\section*{Separating oxide charge from interface traps at midgap}

In a p-channel silicon transistor exposed to cobalt-60 radiation, the threshold shift is the sum of an oxide-charge part and an interface-trap part. If the interface traps are neutral at midgap, the midgap shift gives the first part and the remainder gives the second. The swing that enters this separation must belong to the channel current.

\subsection*{Model and conventions}

The source and the n-type body are grounded, the drain is negative, and $V_G$ is the gate voltage. Terminal currents are magnitudes. Let $u>0$ be the upward band bending at the silicon surface and $q>0$ the elementary charge. With donor density $N_D$ and intrinsic density $n_i$,
\begin{equation}
\varphi_B=\frac{k_BT}{q}\ln\frac{N_D}{n_i}.
\end{equation}
Midgap, identified with the intrinsic level, meets the Fermi level at the surface when $u=\varphi_B$. Threshold is defined by $u=2\varphi_B$.

Interface traps below midgap are donors, neutral when filled and positive when empty. Those above midgap are acceptors, neutral when empty. Levels below the Fermi level are taken as filled and levels above it as empty. For a uniform density $D_{it}$ per area and energy, the trap charge between midgap and threshold is
\begin{equation}
Q_{it}(u)=q^2D_{it}\,(u-\varphi_B).
\end{equation}
Let $Q_{ot}$ be the oxide charge per area, expressed as an equivalent charge at the interface, and $Q_d(u)$ the depletion charge. With the hole charge of the channel left out of the charge balance,
\begin{equation}
V_G=V_0-u-\frac{Q_d(u)+Q_{ot}+Q_{it}(u)}{C_{ox}},
\label{eq:gate}
\end{equation}
where $C_{ox}$ is the oxide capacitance per area and $V_0$ is a constant. Exposure leaves $V_0$, $C_{ox}$ and the doping unchanged. At midgap $Q_{it}=0$, so
\begin{equation}
\Delta V_{ot}=\Delta V_{mg}=-\frac{\Delta Q_{ot}}{C_{ox}},\qquad
\Delta V_{it}=\Delta V_{th}-\Delta V_{mg}=-\frac{q^2\Delta D_{it}\,\varphi_B}{C_{ox}}.
\label{eq:separation}
\end{equation}

The channel current is modelled as $I_{ch}=I_{th}\exp[q(u-2\varphi_B)/k_BT]$, with $I_{th}$ unchanged by exposure. Let $C_d=dQ_d/du$ be constant between midgap and threshold. The channel swing, a positive voltage per decade, is then
\begin{equation}
S_{ch}=-\frac{dV_G}{d\log_{10}I_{ch}}
=\frac{k_BT\ln 10}{q}\left(1+\frac{C_d+q^2D_{it}}{C_{ox}}\right).
\label{eq:swing}
\end{equation}
Subtracting the values before and after exposure gives
\begin{equation}
\Delta D_{it}=\frac{C_{ox}\,\Delta S_{ch}}{q\,k_BT\ln 10}.
\label{eq:density}
\end{equation}
Midgap lies $n=q\varphi_B/(k_BT\ln 10)$ decades below threshold, and the straight line between the two points gives
\begin{equation}
V_{mg}=V_{th}+nS_{ch},\qquad \Delta V_{it}=-n\,\Delta S_{ch}.
\label{eq:line}
\end{equation}

\subsection*{Readings}

The model transistor is at 300 K. It has an assumed oxide thickness of 10 nm, an assumed relative oxide permittivity of 3.9, an assumed donor density of 10¹⁷ cm$^{-3}$ and an assumed intrinsic density of 10¹⁰ cm$^{-3}$. Hence $\varphi_B$ is 0.417 V and $n$ is 7. The trap levels that change charge lie within $q\varphi_B$ below midgap. This window fits inside the lower half of the silicon gap, whose compiled value is 1.12 eV (300 K, Wing 2021).

The threshold voltage is negative and is read on the source current at $I_{th}$. Exposure raises its magnitude from 0.60 V to 0.75 V, so $\Delta V_{th}$ is −0.150 V. The swing of the drain current rises from 0.080 V to 0.120 V per decade. The second swing is read at a drain current of 0.001 $I_{th}$. At that point the body terminal carries a fraction 0.25 of the drain current; before exposure it carries none. In this model, exposure traps holes in the gate oxide and no electrons, so $\Delta Q_{ot}>0$.

\subsection*{Wrong attempt: all of the slope change assigned to traps}

\textbf{This attempt is wrong.} It takes the drain-current swing after exposure as the channel swing:
\begin{equation}
S_{ch}=S_D \qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The swing increase then appears to be 0.0400 V per decade. Equation~\eqref{eq:density} returns a trap density of 1.45 × 10¹² cm$^{-2}$\,eV$^{-1}$. Equation~\eqref{eq:line} returns $\Delta V_{it}$ as −0.280 V, which leaves 0.130 V for $\Delta V_{ot}$. All three results are wrong.

\subsection*{The symptom}

The attempted $\Delta V_{ot}$ is positive. By equation~\eqref{eq:separation} this means added negative oxide charge, which contradicts the premise of trapped holes. The terminal currents locate the cause: the drain current exceeds the source current by the body current, so part of the measured drain current has not crossed the channel.

\subsection*{The faulty line}

The fault is equation~\eqref{eq:wrong}. Equation~\eqref{eq:swing} describes a current controlled by the surface band bending, whereas $S_D$ also contains edge leakage.

In the n-type body, positive charge in the isolation oxide attracts electrons and opposes a hole channel along the edge. The leakage in this model is therefore a drain-to-body junction current at the isolation edge. It is taken as independent of gate voltage. It flattens the drain-current curve without adding an interface trap.

\subsection*{Mended derivation}

With no gate current and no current through the unbiased source junction, $I_S=I_{ch}$ and
\begin{equation}
I_D=I_{ch}+I_B,\qquad \frac{dI_B}{dV_G}=0.
\end{equation}
Differentiating the logarithm of the drain current gives
\begin{equation}
\frac{d\log_{10}I_D}{dV_G}
=\frac{I_{ch}}{I_D}\,\frac{d\log_{10}I_{ch}}{dV_G}
=-\frac{I_{ch}}{I_D}\,\frac{1}{S_{ch}}.
\end{equation}
Since the left side equals $-1/S_D$,
\begin{equation}
S_{ch}=S_D\,\frac{I_{ch}}{I_D}=(1-f)\,S_D,\qquad f=\frac{I_B}{I_D}.
\label{eq:mended}
\end{equation}

The source current at the reading is 7.50 × 10⁻⁴ $I_{th}$. It lies between the midgap current, 1.00 × 10⁻⁷ $I_{th}$, and the threshold current, so equation~\eqref{eq:swing} applies there.

The channel swing after exposure is 0.0900 V per decade, an increase of 0.0100 V per decade. The trap density rises by 3.62 × 10¹¹ cm$^{-2}$\,eV$^{-1}$. The two parts of the threshold shift are −0.0700 V from interface traps and −0.0800 V from oxide charge. The latter corresponds to 1.72 × 10¹¹ trapped holes per cm$^2$, counted as an equivalent density at the interface. Its sign now agrees with the premise.

The gate voltage $V_G$ is plotted against the channel current from midgap at the left edge to threshold at the right edge, with the threshold voltage fixed at -0.60 V before exposure and -0.75 V after it. The straight lines have swings of 0.080 V per decade before exposure and, after it, 0.0900 V (mended) or 0.120 V (wrong) per decade. At midgap the mended line lies below the line before exposure, whereas the wrong line has crossed above it and so reverses the sign of $\Delta V_{ot}$.

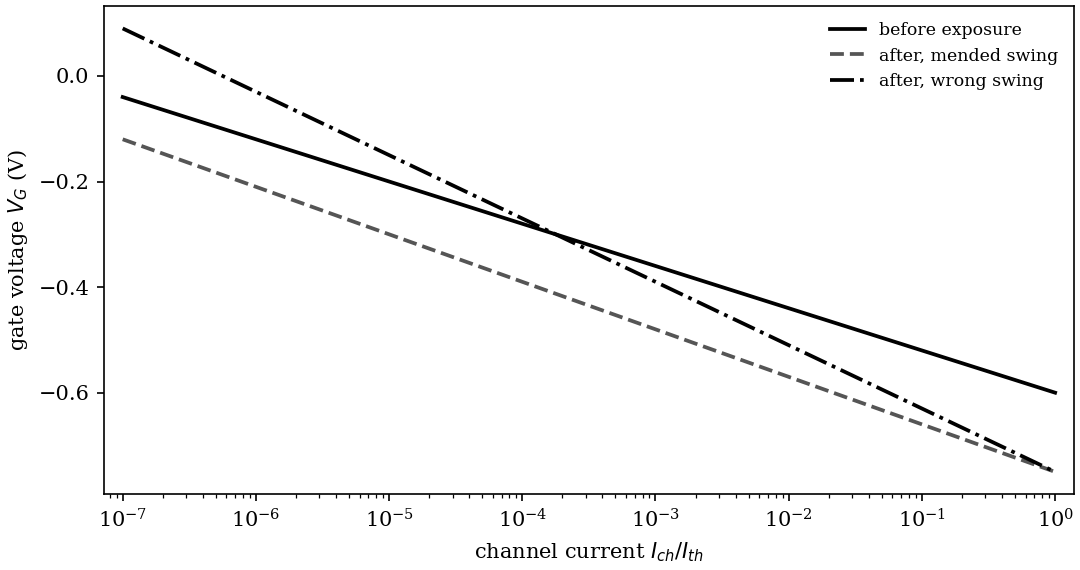

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
Quantity & Wrong & Mended \\ \hline
$\Delta S_{ch}$ (V per decade) & 0.0400 & 0.0100 \\
$\Delta D_{it}$ (cm$^{-2}$\,eV$^{-1}$) & 1.45 × 10¹² & 3.62 × 10¹¹ \\
$\Delta V_{it}$ (V) & −0.280 & −0.0700 \\
$\Delta V_{ot}$ (V) & 0.130 & −0.0800
\end{tabular}
\end{center}

The wrong attempt multiplies the generated trap density by 4. Subtracting the mended oxide-charge shift from the wrong one gives
\begin{equation}
\Delta V_{ot}^{\mathrm{wrong}}-\Delta V_{ot}=n f S_D,
\end{equation}
which is 0.210 V here. The interface-trap part has the opposite error, so the two wrong parts still add up to the measured threshold shift. Their sum therefore cannot reveal the mistake.

A second drain-current reading can. Let the channel current be ten times larger while the edge leakage stays the same. Equation~\eqref{eq:mended} then predicts a drain swing of 0.0930 V per decade instead of 0.120 V. With uniform trap density and constant depletion capacitance, equation~\eqref{eq:swing} gives the same channel swing at both currents. The change in drain swing thus comes from the leakage. In this model, the change in the source-current swing on exposure gives the added trap density through equation~\eqref{eq:density}.